# Appendix: Isosteric, differential and integral heats of adsorption

## 1. Conventions and statement of the result

Nitrogen gas at temperature $T$ and pressure $P$ is in equilibrium with a film of $n$ moles adsorbed on the basal plane, of area $A$, of a graphite channel layer. The coverage is $\Gamma=n/A$. The following premises hold throughout.

- The gas is pure and ideal. Its molar energy, enthalpy, entropy and chemical potential are $u_g$, $h_g=u_g+RT$, $s_g$ and $\mu_g$.
- The solid is inert: its own energy, entropy and area do not change on adsorption. The energy $U$, entropy $S$ and free energy $F=U-TS$ therefore belong to the film, and they vanish at $n=0$.
- The dividing surface is placed so that the film has zero volume. Its enthalpy then equals its energy.
- Gas and film share one zero of energy. Heats are counted positive when adsorption releases them.

Two kinds of molar quantity of the film must be kept apart. Integral quantities are averages over the film, $u=U/n$ and $s=S/n$. Differential (partial molar) quantities belong to the next increment:

$$\bar u=\left(\frac{\partial U}{\partial n}\right)_{T,A}=\bar h,\qquad \bar s=\left(\frac{\partial S}{\partial n}\right)_{T,A}.$$

The spreading pressure is $\varphi=-(\partial F/\partial A)_{T,n}$. In $\ln P$ the pressure is divided by a fixed unit pressure, which drops out of every derivative.

The result consists of four heats and one difference. The isosteric heat is

$$q_{st}\equiv RT^2\left(\frac{\partial\ln P}{\partial T}\right)_{\Gamma}=h_g-\bar h=T(s_g-\bar s). \tag{1}$$

The differential heat is

$$q_{diff}\equiv u_g-\bar u=q_{st}-RT. \tag{2}$$

The integral energy of adsorption, taken at fixed $T$ and $A$, is

$$q_{int}\equiv\frac1n\int_0^n q_{diff}\,dn'=u_g-u. \tag{3}$$

The slope at fixed spreading pressure gives the integral entropy:

$$q_\varphi\equiv RT^2\left(\frac{\partial\ln P}{\partial T}\right)_{\varphi}=T(s_g-s). \tag{4}$$

The two slopes differ by

$$q_\varphi-q_{st}=T(\bar s-s)=T\,\Gamma\left(\frac{\partial s}{\partial\Gamma}\right)_T. \tag{5}$$

Hence the isosteric slope yields the integral entropy at those coverages where $s$ is stationary in $\Gamma$, and at no others.

## 2. First route: equilibrium between two phases

### The two differentials

The film is a thermodynamic system with the variables $T$, $A$ and $n$. With zero volume it does no pressure–volume work, so

$$dF=-S\,dT-\varphi\,dA+\mu\,dn. \tag{6}$$

For the ideal gas the molar volume is $RT/P$, and

$$d\mu_g=-s_g\,dT+RT\,d\ln P. \tag{7}$$

Equilibrium requires $\mu=\mu_g$. If it is maintained while $T$ changes, then $d\mu=d\mu_g$ along the path. The two slopes follow from two choices of path.

### The path of fixed coverage

The mixed second derivatives of $F$ in equation (6) are equal, which gives

$$\left(\frac{\partial\mu}{\partial T}\right)_{A,n}=-\left(\frac{\partial S}{\partial n}\right)_{T,A}=-\bar s .$$

Fixed $A$ and $n$ imply fixed $\Gamma$. Setting $-\bar s\,dT$ equal to the right side of equation (7) gives

$$RT\left(\frac{\partial\ln P}{\partial T}\right)_\Gamma=s_g-\bar s. \tag{8}$$

Multiplication by $T$ gives the entropy form of equation (1). To reach the enthalpy form, differentiate $F=U-TS$ with respect to $n$ at fixed $T$ and $A$:

$$\mu=\bar u-T\bar s .$$

For the gas, $\mu_g=h_g-Ts_g$. Equality of the chemical potentials then reads

$$T(s_g-\bar s)=h_g-\bar u=h_g-\bar h,$$

which completes equation (1). Since $h_g=u_g+RT$, subtraction of $RT$ from $q_{st}$ leaves $u_g-\bar u$. This is equation (2).

### The integral energy

At fixed $T$ the ideal-gas energy $u_g$ is independent of pressure, and therefore of $n'$ along the isotherm. Integration of $q_{diff}$ gives

$$\int_0^n\left[u_g-\left(\frac{\partial U}{\partial n'}\right)_{T,A}\right]dn'=n u_g-U(T,A,n),$$

because $U(T,A,0)=0$. Division by $n$ gives equation (3). The same average of the isosteric heat is larger by $RT$:

$$\frac1n\int_0^n q_{st}\,dn'=h_g-u. \tag{9}$$

### The path of fixed spreading pressure

Let the film be large and uniform, so that $F$ is homogeneous of degree one in $A$ and $n$ at fixed $T$. Euler's theorem gives

$$F=-\varphi A+\mu n .$$

Its differential is $dF=-\varphi\,dA-A\,d\varphi+\mu\,dn+n\,d\mu$. Comparison with equation (6) leaves the Gibbs–Duhem relation of the film,

$$n\,d\mu=-S\,dT+A\,d\varphi,\qquad\text{or}\qquad d\mu=-s\,dT+\frac{d\varphi}{\Gamma}. \tag{10}$$

At fixed $\varphi$ the last term vanishes. The coefficient of $dT$ is now the integral entropy, whereas at fixed coverage it was the differential one. Equating $-s\,dT$ with the right side of equation (7) gives

$$RT\left(\frac{\partial\ln P}{\partial T}\right)_\varphi=s_g-s,$$

and multiplication by $T$ gives equation (4).

Subtracting equation (1) from equation (4) gives the first form of equation (5). For the second, write $S=ns$ and differentiate at fixed $T$ and $A$:

$$\bar s=s+n\left(\frac{\partial s}{\partial n}\right)_{T,A}=s+\Gamma\left(\frac{\partial s}{\partial\Gamma}\right)_T .$$

### The entropy from isosteric data

Equation (4) can be evaluated without following a path of fixed $\varphi$. Euler's relation gives $\mu=u-Ts+\varphi/\Gamma$. With $\mu_g=h_g-Ts_g$ this becomes

$$q_\varphi=h_g-u-\frac{\varphi}{\Gamma}=\frac1n\int_0^n q_{st}\,dn'-\frac{\varphi}{\Gamma}, \tag{11}$$

where the second step uses equation (9). At fixed temperature, equations (10) and (7) give $d\varphi=\Gamma RT\,d\ln P$. Since $\varphi$ vanishes with the coverage,

$$\varphi=RT\int_0^P\Gamma\,\frac{dP'}{P'}. \tag{12}$$

One isotherm supplies the spreading pressure, and the isosteric heats up to the coverage of interest supply the average. The integral entropy relative to the gas then follows from equation (11).

## 3. Second route: fluctuations in the grand canonical ensemble

### The film as an open system

This route counts molecules. The symbols $u_g$, $\bar u$, $s_g$, $\bar s$, $s$, $\mu$ and all heats now refer to one molecule, $\Gamma$ is a number per area, and Boltzmann's constant $k$ replaces $R$. Multiplication by Avogadro's constant restores the molar heats.

Let microstate $j$ of the film on the fixed area $A$ have energy $E_j$ and contain $N_j$ molecules. With $\beta=1/kT$ and $\lambda=\beta\mu$, the grand partition function is

$$\Xi(\beta,\lambda)=\sum_j e^{-\beta E_j+\lambda N_j}.$$

Its logarithm generates the averages

$$\langle N\rangle=\frac{\partial\ln\Xi}{\partial\lambda},\qquad \langle E\rangle=-\frac{\partial\ln\Xi}{\partial\beta}. \tag{13}$$

Let $V_N=\langle N^2\rangle-\langle N\rangle^2$ be the variance of the number and $C=\langle EN\rangle-\langle E\rangle\langle N\rangle$ the covariance of energy and number. Differentiation of the averages gives

$$d\langle N\rangle=-C\,d\beta+V_N\,d\lambda,\qquad \left(\frac{\partial\langle E\rangle}{\partial\lambda}\right)_\beta=C. \tag{14}$$

Along an isotherm, energy and number therefore change in the ratio

$$\bar u=\left(\frac{\partial\langle E\rangle}{\partial\langle N\rangle}\right)_\beta=\frac{C}{V_N}. \tag{15}$$

Along an isostere $d\langle N\rangle=0$, and equation (14) gives the same ratio:

$$\left(\frac{\partial\lambda}{\partial\beta}\right)_{\langle N\rangle}=\frac{C}{V_N}=\bar u. \tag{16}$$

### The gas as a gauge of $\lambda$

For non-interacting molecules with Boltzmann statistics in a volume $V$, let the partition function of one molecule be $V\zeta(\beta)$. Summation over the number of molecules gives $\ln\Xi_g=e^\lambda V\zeta$, which is also the mean number in the gas. From $PV=kT\ln\Xi_g$,

$$\beta P=e^\lambda\zeta(\beta). \tag{17}$$

The mean energy of a gas molecule is $u_g=-d\ln\zeta/d\beta$. The logarithmic differential of equation (17) is therefore

$$d\ln P=d\lambda-(u_g+kT)\,d\beta. \tag{18}$$

Insertion of equation (16) gives the isosteric slope

$$\left(\frac{\partial\ln P}{\partial\beta}\right)_\Gamma=\bar u-u_g-kT .$$

Since $d\beta=-dT/(kT^2)$,

$$kT^2\left(\frac{\partial\ln P}{\partial T}\right)_\Gamma=u_g+kT-\bar u=h_g-\bar h .$$

This is the enthalpy form of equation (1), and removal of $kT$ gives equation (2). Integration of equation (15) from the empty surface gives $\int_0^{\langle N\rangle}\bar u\,dN'=\langle E\rangle$, from which equation (3) follows.

### Spreading pressure and entropy

For a large uniform film $\ln\Xi$ is proportional to $A$. The spreading pressure $\varphi=kT(\partial\ln\Xi/\partial A)_{\beta,\lambda}$ then satisfies $\ln\Xi=\beta\varphi A$. At fixed $\varphi$ and $A$, equation (13) gives

$$\varphi A\,d\beta=-\langle E\rangle\,d\beta+\langle N\rangle\,d\lambda,\qquad \left(\frac{\partial\lambda}{\partial\beta}\right)_\varphi=u+\frac{\varphi}{\Gamma}. \tag{19}$$

With equation (18) this becomes

$$kT^2\left(\frac{\partial\ln P}{\partial T}\right)_\varphi=h_g-u-\frac{\varphi}{\Gamma}. \tag{20}$$

The Gibbs entropy $S=-k\sum_j p_j\ln p_j$, with $p_j=e^{-\beta E_j+\lambda N_j}/\Xi$, is

$$S=k\left(\ln\Xi+\beta\langle E\rangle-\lambda\langle N\rangle\right). \tag{21}$$

Division by $\langle N\rangle$ gives $Ts=u+\varphi/\Gamma-\mu$. The same formula for the gas, where $\ln\Xi_g$ equals the mean number, gives $Ts_g=u_g+kT-\mu$. The difference $T(s_g-s)$ is the right side of equation (20), which proves equation (4).

At fixed $\beta$, equations (13) and (21) give $dS=k(\beta\,d\langle E\rangle-\lambda\,d\langle N\rangle)$, so $T\bar s=\bar u-\mu$. This supplies the entropy form of equation (1), and equation (5) follows by subtraction.

### A model film through monolayer completion

A model with two layers makes the four heats explicit. Each adsorption site is assumed to cover three surface unit cells. With the compiled graphite lattice constant $a=$ 2.461 Å (300 K; listed by Wikipedia), the site area is $a_s=\tfrac{3\sqrt3}{2}a^2=$ 0.157 nm², held fixed at all temperatures.

Above each site lies a cell of assumed free volume $v=$ 0.01 nm³ and assumed well depth $\varepsilon_1=$ 100 meV. A second cell on top has the same volume and an assumed depth $\varepsilon_2=$ 60 meV, and it can fill when the first is filled. Each cell holds at most one molecule. Sites are independent, and a molecule in a cell is assumed to keep the gas function $\zeta$ per volume.

By equation (17), a singly filled site has the weight

$$x=\frac{Pv}{kT}\,e^{\varepsilon_1/kT},$$

and a doubly filled site has the weight $rx^2$ with $r=e^{-(\varepsilon_1-\varepsilon_2)/kT}$. The partition function of a site is $\xi=1+x+rx^2$. The probabilities of zero, one and two molecules are $p_0=1/\xi$, $p_1=x/\xi$ and $p_2=rx^2/\xi$. The mean number per site is

$$\theta=p_1+2p_2=\frac{x+2rx^2}{1+x+rx^2}, \tag{22}$$

and $\theta=1$ marks monolayer completion. Solved for the positive root,

$$x=\frac{\theta-1+\sqrt{(1-\theta)^2+4\theta(2-\theta)r}}{2(2-\theta)r}. \tag{23}$$

A molecule in a cell has the mean energy $u_g-\varepsilon_1$ or $u_g-\varepsilon_2$. The binding energy per site is therefore $w=\varepsilon_1(1-p_0)+\varepsilon_2p_2$, and $q_{int}=w/\theta$.

For the differential heat, let $I_1$ and $I_2$ be 1 when the first and second cell are filled, and 0 otherwise. The number on a site is $I_1+I_2$. Its covariance with $I_1$ is $\theta-\theta(1-p_0)=\theta p_0$, and with $I_2$ it is $2p_2-\theta p_2=(2-\theta)p_2$. The sum of the two is the variance of the number. Equation (15) then gives

$$q_{diff}=\frac{\varepsilon_1\,\theta p_0+\varepsilon_2\,(2-\theta)p_2}{\theta p_0+(2-\theta)p_2}. \tag{24}$$

The differential heat is a weighted mean of the two well depths. At $\theta=1$ the conditions $p_1+2p_2=1$ and $p_0+p_1+p_2=1$ require $p_0=p_2$. Hence

$$q_{diff}(\theta=1)=\frac{\varepsilon_1+\varepsilon_2}{2},\qquad P(\theta=1)=\frac{kT}{v}\,e^{-(\varepsilon_1+\varepsilon_2)/2kT}. \tag{25}$$

The replacement of $x$ by $1/(rx)$ exchanges $p_0$ with $p_2$ and turns $\theta$ into $2-\theta$. Consequently $q_{diff}(\theta)+q_{diff}(2-\theta)=\varepsilon_1+\varepsilon_2$: the fall of the heat is antisymmetric about the completed monolayer.

The spreading pressure follows from $\varphi a_s=kT\ln\xi$, and equation (20) becomes

$$q_\varphi=kT+\frac{w-kT\ln\xi}{\theta}. \tag{26}$$

At $T=$ 80 K the model gives the following values, with heats in meV per molecule.

| $\theta$ | $P$ (Pa) | $q_{st}$ | $q_{diff}$ | $q_{int}$ | $q_\varphi$ |
|---|---|---|---|---|---|
| 1/2 | 54.9 | 106.5 | 99.6 | 99.9 | 97.3 |
| 3/4 | 159 | 105.3 | 98.4 | 99.7 | 94.0 |
| 1 | 1010 | 86.9 | 80.0 | 98.0 | 84.2 |
| 5/4 | 6380 | 68.5 | 61.6 | 91.8 | 70.8 |
| 3/2 | 1.85 × 10⁴ | 67.2 | 60.4 | 86.6 | 63.6 |

Between $\theta=3/4$ and $\theta=5/4$ the isosteric heat falls by 36.8 meV. The integral energy falls by 7.9 meV, which is less, because it averages over all molecules already adsorbed.

At completion $\xi=2+r^{-1/2}$, and the spreading pressure is 0.0211 N/m. The average of $q_{st}$ from the empty surface to $\theta=1$ is $q_{int}+kT=$ 104.9 meV. Subtraction of $\varphi/\Gamma=$ 20.7 meV, as equation (11) prescribes, reproduces the tabulated $q_\varphi$.

The entropy differences from the gas at completion are $s_g-\bar s=$ 12.6 $k$ and $s_g-s=$ 12.2 $k$. The first belongs to the last increment of the film, the second to the film as a whole.

In the limit $\theta\to0$ the ratios $w/\theta$ and $\ln\xi/\theta$ tend to $\varepsilon_1$ and 1. Then $q_{st}\to\varepsilon_1+kT$ while $q_\varphi\to\varepsilon_1$, so the two slopes differ by $kT$ even in the dilute film.

The table shows $q_\varphi<q_{st}$ at $\theta=1$, $q_\varphi>q_{st}$ at $\theta=5/4$ and $q_\varphi<q_{st}$ again at $\theta=3/2$. The curves cross at $\theta=$ 1.02 and at $\theta=$ 1.35. By equation (5), the integral entropy per molecule is stationary at these two coverages, and there the isosteric slope gives it correctly.

Coverage $\theta$ is the variable against which the plot shows $q_{st}$ and $q_\varphi$ of the model film, at fixed $T=$ 80 K, $\varepsilon_1=$ 100 meV, $\varepsilon_2=$ 60 meV and $v=$ 0.01 nm³. The isosteric heat drops steeply around monolayer completion, whereas $q_\varphi$ falls more gradually. It therefore lies above $q_{st}$ only between the two marked crossings.

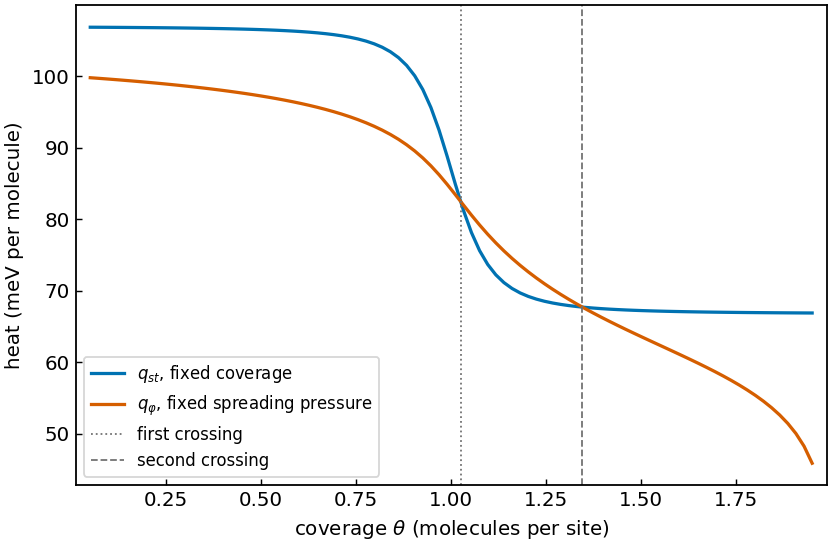

## 4. What each route assumes

**Both routes.** The gas is ideal, the film is in equilibrium with it, the area is fixed along an isostere, and the film has zero volume by convention. The inert solid allows $U$ and $S$ to be assigned to the film. If the solid responds to adsorption, the algebra of the first route still holds with $U$, $S$ and $F$ read as differences between the covered and the clean solid at the same $T$ and $A$. The heats then include the response of the solid.

**First route.** A free energy $F(T,A,n)$ exists and is twice continuously differentiable at the state considered. Equality of its mixed derivatives carries equation (1). Homogeneity of degree one in $A$ and $n$ carries equations (4) and (11), whereas equations (2) and (3) do not need it. For the path of fixed $\varphi$ it is assumed that $(\partial\varphi/\partial\Gamma)_T\neq0$ at the state; by the implicit function theorem, $\Gamma$ is then a differentiable function of $T$ along this path near the state. No microscopic picture of the film enters.

The ideal-gas premise enters the isosteric slope through the molar volume in equation (7). With a general molar volume $v_g$ the same steps give

$$T v_g\left(\frac{\partial P}{\partial T}\right)_\Gamma=h_g-\bar h .$$

**Second route.** The film has microstates whose $E_j$ and $N_j$ do not depend on temperature, they carry grand canonical weights, and the sum for $\Xi$ may be differentiated term by term. The variance $V_N$ must be positive, so that the number responds to $\lambda$. The gas molecules do not interact and obey Boltzmann statistics. Equations (15) and (16) hold for any fixed area, large or small. Proportionality of $\ln\Xi$ to $A$ enters with the spreading pressure in equation (19).

**The model film.** Independent sites, two layers, equal cell volumes, flat wells and an unchanged $\zeta$ are assumptions of the model in Section 3. Its numbers and the positions of its two crossings belong to that model. Equations (1) to (5) do not depend on them.